Grain boundaries turn back some of the electrons that carry a current, so a fine-grained metal resists more than a coarse-grained one. The curves below come from the Mayadas-Shatzkes model, which counts bulk and boundary scattering but leaves out the walls of a wire. The horizontal axis combines the boundary spacing $D$ and a reflection parameter $R$ into one strength, $s = R/[D(1-R)]$. B has rough copper-like inputs and A rough ruthenium-like ones; C is an invented metal.

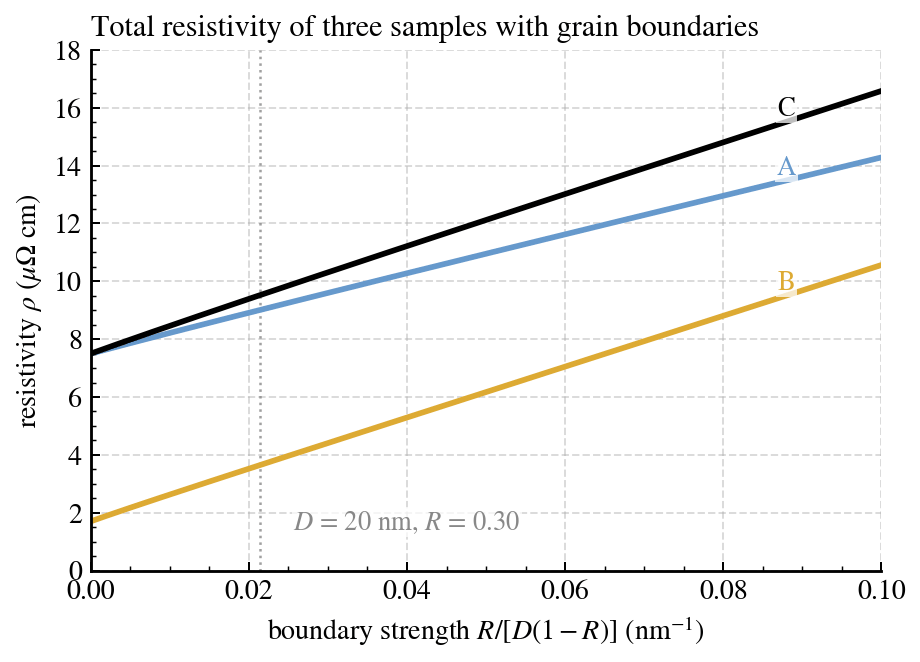

With the grid as a guide, each resistivity can be read to about 0.2 μΩ cm. One cell is left for you.

| Sample | $s=0$ | $s=0.04$ nm⁻¹ | $s=0.10$ nm⁻¹ |
|---|---:|---:|---:|
| A (blue) | 7.5 | 10.3 | 14.3 |
| B (yellow) | 1.7 | 5.3 | read it |
| C (black) | 7.5 | 11.2 | 16.6 |

**Subtract along the rows.** From the left edge to the right, A gains 6.8 μΩ cm and C gains 9.1. They start from the same bulk resistivity $\rho_0$, so $\rho_0$ alone can't set the gain. Now fill the empty cell and subtract 1.7. B's gain matches one of the other two within reading error, and it isn't the gain of the sample nearest to it on the plot.

**Subtract down the columns.** C lies above B by 5.8 at $s=0$ and by 5.9 at $s=0.04$. Their ratio, meanwhile, falls from 4.4 to 2.1. Boundaries therefore act on these two samples almost as an added amount, not as a common factor.

What B and C share is the product $\rho_0\lambda$, where $\lambda$ is the mean free path in the bulk. More bulk scattering raises $\rho_0$ and shortens $\lambda$ in the same proportion, so the product stays fixed. In this model it depends only on the size of the Fermi surface. The gain follows

$$\rho-\rho_0 \approx 1.4\,\rho_0\lambda\,s .$$

The prefactor actually drifts between 3/2 for weak boundary scattering and 4/3 for strong, which is why the curves are so nearly straight.

**Lengths from the slopes.** The law can be run backwards to find a mean free path, which is plotted nowhere:

- For A, $\rho_0\lambda \approx 6.8/(1.4\times0.10) \approx 49$ μΩ cm nm. Dividing by 7.5 μΩ cm gives $\lambda\approx 6.5$ nm.
- For C, $\rho_0\lambda \approx 9.1/(1.4\times0.10) = 65$ μΩ cm nm, so $\lambda\approx 8.7$ nm.
- B has the same product as C but a much smaller $\rho_0$, so $\lambda\approx 65/1.7\approx 38$ nm.

**A new case.** Take a fourth metal with $\rho_0 = 4.0$ μΩ cm and $\lambda = 12$ nm. Where would its curve run?

Its product is 48 μΩ cm nm, nearly that of A, so it starts at 4.0 and climbs almost parallel to the blue curve. At the dotted line, where $s=0.0214$ nm⁻¹, it reaches

$$4.0+1.4\times48\times0.0214\approx5.4\ \mu\Omega\,\text{cm},$$

still well above B. At the right edge it reaches

$$4.0+1.4\times48\times0.10\approx10.7\ \mu\Omega\,\text{cm}.$$

Compare that with the cell you filled in. The new metal began with more than twice B's resistivity, and its smaller product has now made up the whole difference, to within the reading.

The price of that tie is very small grains. With $R=0.30$, the right edge means $D = 0.30/(0.70\times0.10)\approx4.3$ nm, far shorter than B's mean free path. An electron in B could then meet several boundaries between bulk collisions, and the model neglects interference between them. The tie is thus an extrapolation, while the rule behind it is simple to carry to other metals: $\rho_0$ sets where a curve starts, and $\rho_0\lambda$ sets how fast it climbs.